## Charge-to-conductance law of an ion-insertion transistor

A lithium-insertion transistor has a WO₃ channel of length $L$ between source and drain, width $W$ and thickness $d$. An electrolyte separates the channel from a gate that supplies lithium. A write pulse drives the reaction

$$\mathrm{Li}_x\mathrm{WO_3}+\Delta x\,\mathrm{Li^+}+\Delta x\,e^-\;\rightarrow\;\mathrm{Li}_{x+\Delta x}\mathrm{WO_3}.$$

The ions enter through the electrolyte and the electrons through the source and drain contacts, so the channel stays neutral.

**Conventions and premises.** The elementary charge is $e>0$, and $\Delta Q>0$ is the magnitude of the charge passed through the gate circuit. The formulas are written for insertion; extraction reverses the sign of the transferred charge. The following premises hold throughout:

- All gate charge goes into the insertion reaction, with no leakage, side reaction or charge left in interface capacitances.
- Each inserted ion supplies one mobile electron, and there are no other mobile carriers.
- The electron mobility $\mu$ is constant, and the channel dimensions do not change.
- During read-out the ions are at rest, the temperature is uniform, the contacts have no resistance and the response is linear.

The read voltage $V$ is the difference in electron electrochemical potential between the contacts, expressed as a voltage. The local current density is the conductivity $e\mu n$ times the gradient of this potential, up to the sign set by the current direction, where $n$ is the electron density.

### Problem 1: From gate charge to composition

A constant gate current $I_g$ flows for a time $t_p$. Find the number of added electrons and the change in mean composition, if the channel has $n_\mathrm{W}$ tungsten sites per volume.

**Solution.** The transferred charge is $\Delta Q=I_g t_p$. Each lithium ion carries the charge $e$ and brings one mobile electron into the channel, so

$$\Delta N=\frac{\Delta Q}{e}.$$

The channel contains $n_\mathrm{W}WdL$ tungsten sites. The composition $x$ counts lithium ions per tungsten site, hence

$$\Delta x=\frac{\Delta Q}{e\,n_\mathrm{W}WdL}.$$

At fixed charge, the composition change is inversely proportional to the channel volume.

### Problem 2: From carrier number to conductance

Let the electron density $n(y,z)$ vary in any way over the cross-section but not along the current direction. Derive the conductance change caused by $\Delta Q$.

**Solution.** A potential that varies linearly from source to drain satisfies current conservation, because the conductivity does not depend on the coordinate along the channel. It also gives no current through the side walls. The driving field is therefore $V/L$ everywhere, and

$$I=\frac{V}{L}\,e\mu\int n(y,z)\,dy\,dz .$$

The total number of mobile electrons is $N=L\int n\,dy\,dz$. Eliminating the integral gives

$$G=\frac{I}{V}=\frac{e\mu N}{L^2}.$$

One factor $1/L$ comes from the field, the other from converting a total number into a number per length. If the density is independent of the coordinate along the channel both before and after the pulse, subtraction with $e\,\Delta N=\Delta Q$ yields

$$\boxed{\Delta G=\frac{\mu\,\Delta Q}{L^2}}$$

Width and thickness have dropped out, and so has the depth profile of the inserted ions. Extraction of the same charge gives $-\mu\,\Delta Q/L^2$.

The same result follows from the transit time. An electron drifts at speed $\mu V/L$ and crosses the channel in $\tau=L^2/(\mu V)$. The added current is the added mobile charge per transit time, $\Delta Q/\tau=\mu\,\Delta Q\,V/L^2$.

### Problem 3: Uneven insertion along the channel

Now let the density be uniform over each cross-section but vary with the coordinate $s$ along the channel. Let $\lambda(s)=e\,n(s)Wd$ be the magnitude of mobile charge per length. Before the pulse it has the uniform value $\lambda_0>0$; afterwards it is $\lambda_0+\delta\lambda(s)$, with $\delta\lambda\ge 0$ and $\int_0^L\delta\lambda\,ds=\Delta Q$.

(a) Show that the boxed law is an upper bound.  
(b) Show that it holds to first order in $\delta\lambda/\lambda_0$ for any profile.  
(c) Evaluate $\Delta G$ when all ions lie evenly in one half of the length.

**Solution.** (a) A slice of length $ds$ has resistance $ds/(\mu\lambda)$, and the slices are in series:

$$G=\mu\left[\int_0^L\frac{ds}{\lambda(s)}\right]^{-1}.$$

The Cauchy–Schwarz inequality, applied to $\sqrt{\lambda}$ and $1/\sqrt{\lambda}$, gives

$$L^2\le\int_0^L\lambda\,ds\int_0^L\frac{ds}{\lambda}
\quad\Rightarrow\quad
G\le\frac{\mu}{L^2}\int_0^L\lambda\,ds=\frac{\mu(\lambda_0L+\Delta Q)}{L^2}.$$

Subtracting the initial conductance $G_0=\mu\lambda_0/L$ leaves $\Delta G\le\mu\,\Delta Q/L^2$. Equality requires a uniform $\lambda$, and thus uniform insertion along the length.

(b) Expanding the integrand gives

$$\int_0^L\frac{ds}{\lambda_0+\delta\lambda}=\frac{L}{\lambda_0}-\frac{\Delta Q}{\lambda_0^2}+O(\delta\lambda^2).$$

Its inverse, multiplied by $\mu$, is

$$G=\frac{\mu\lambda_0}{L}\left(1+\frac{\Delta Q}{\lambda_0L}\right)+O(\delta\lambda^2)
=G_0+\frac{\mu\,\Delta Q}{L^2}+O(\delta\lambda^2).$$

The profile enters first at second order.

(c) Write $\bar\delta=\Delta Q/L$. One half has $\lambda=\lambda_0+2\bar\delta$, the other $\lambda=\lambda_0$. Then

$$G=\mu\left[\frac{L}{2(\lambda_0+2\bar\delta)}+\frac{L}{2\lambda_0}\right]^{-1}
=\frac{\mu}{L}\,\frac{\lambda_0(\lambda_0+2\bar\delta)}{\lambda_0+\bar\delta}.$$

Subtracting $G_0$ gives

$$\Delta G_\mathrm{half}=\frac{\mu\,\Delta Q}{L^2}\,\frac{1}{1+\bar\delta/\lambda_0}.$$

If the initial electrons also come from lithium at composition $x_0$, then $\bar\delta/\lambda_0=\Delta x/x_0$, where $\Delta x$ is the change averaged over the whole channel.

### Problem 4: Number of equal conductance steps

The mean composition may move from $x_0$ to $x_1>x_0$ in identical pulses of charge $\Delta Q$. The ions spread evenly along the length after each pulse. How many complete pulses fit, and how does the step depend on geometry?

**Solution.** Each pulse changes the composition by the $\Delta x$ of Problem 1. The number of complete pulses is

$$N_p=\left\lfloor\frac{x_1-x_0}{\Delta x}\right\rfloor
=\left\lfloor\frac{e\,n_\mathrm{W}WdL\,(x_1-x_0)}{\Delta Q}\right\rfloor .$$

Every pulse adds the same $\mu\,\Delta Q/L^2$, because this expression does not contain the composition already reached. A wider or thicker channel leaves the step unchanged and, apart from rounding to whole pulses, offers proportionally more steps.

At fixed composition change the dependence is different:

$$\Delta G=e\mu n_\mathrm{W}\,\Delta x\,\frac{Wd}{L}.$$

The independence of $W$ and $d$ is thus a property of writing with a fixed charge.

### Problem 5: Lithium insertion into a WO₃ channel

A model Li$_x$WO₃ channel has length 10 µm, width 5 µm and thickness 20 nm. Its initial composition is $x_0=$ 0.01, and the upper limit of the mean composition is $x_1=$ 0.05. A gate pulse of 100 pA lasts 10 ms. The mobility is assumed to be 1 cm²/(V s) at all compositions that occur, and the tungsten site density is assumed to be 2 × 10²² cm⁻³.

Find the conductance step, the number of steps and the effect of lithium confined to one half of the length. Then double both width and thickness.

**Solution.** The pulse transfers $\Delta Q=$ 1 pC, which corresponds to 6.24 × 10⁶ lithium ions and as many electrons. The mean composition rises by $\Delta x=$ 3.12 × 10⁻⁴.

The initial conductance, from $G_0=e\mu n_\mathrm{W}x_0Wd/L$, is 32.0 µS. With even insertion along the length, one pulse adds

$$\Delta G=\frac{\mu\,\Delta Q}{L^2},$$

which is 1 µS. The composition window holds $N_p=$ 128 complete pulses.

The table compares even insertion with the half-channel case of Problem 3(c). In its last column, all the charge in that column has been placed in one half, starting from the uniform composition $x_0$.

| Quantity | One pulse | $N_p$ pulses |
|---|---:|---:|
| Inserted charge (pC) | 1 | 128 |
| Mean composition change | 3.12 × 10⁻⁴ | 0.0399 |
| $\Delta G$, even insertion (µS) | 1 | 128 |
| $\Delta G$, one half filled (µS) | 0.970 | 25.6 |

If the lithium of a single pulse starts in one half and then spreads evenly with the gate circuit open, the conductance rises by a further 0.0303 µS. No gate charge flows during this rise; the ions and their electrons are redistributed within the channel.

The conductance change $\Delta G$ is plotted against the total inserted charge, starting from $x_0=$ 0.01, for the channel of length 10 µm, width 5 µm and thickness 20 nm, with the mobility fixed at 1 cm²/(V s) and the tungsten site density at 2 × 10²² cm⁻³. Even insertion gives a straight line, whereas filling one half follows it only at small charge, then bends away and stays below the initial conductance $G_0=$ 32.0 µS.

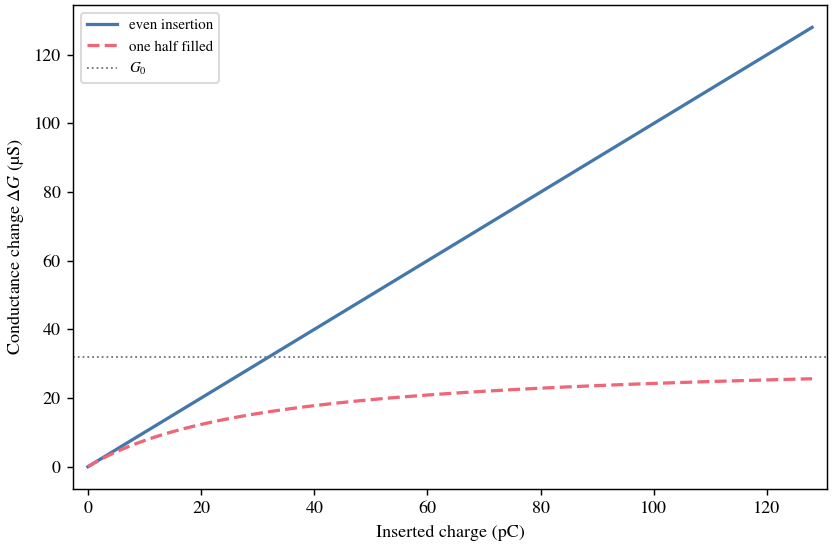

Doubling both width and thickness lowers the composition change per pulse to 7.80 × 10⁻⁵, one quarter of its former value. The conducting cross-section is four times larger, so the two factors cancel and the step with even insertion remains 1 µS. For this model channel, the gate charge, the mobility and the length alone set that step.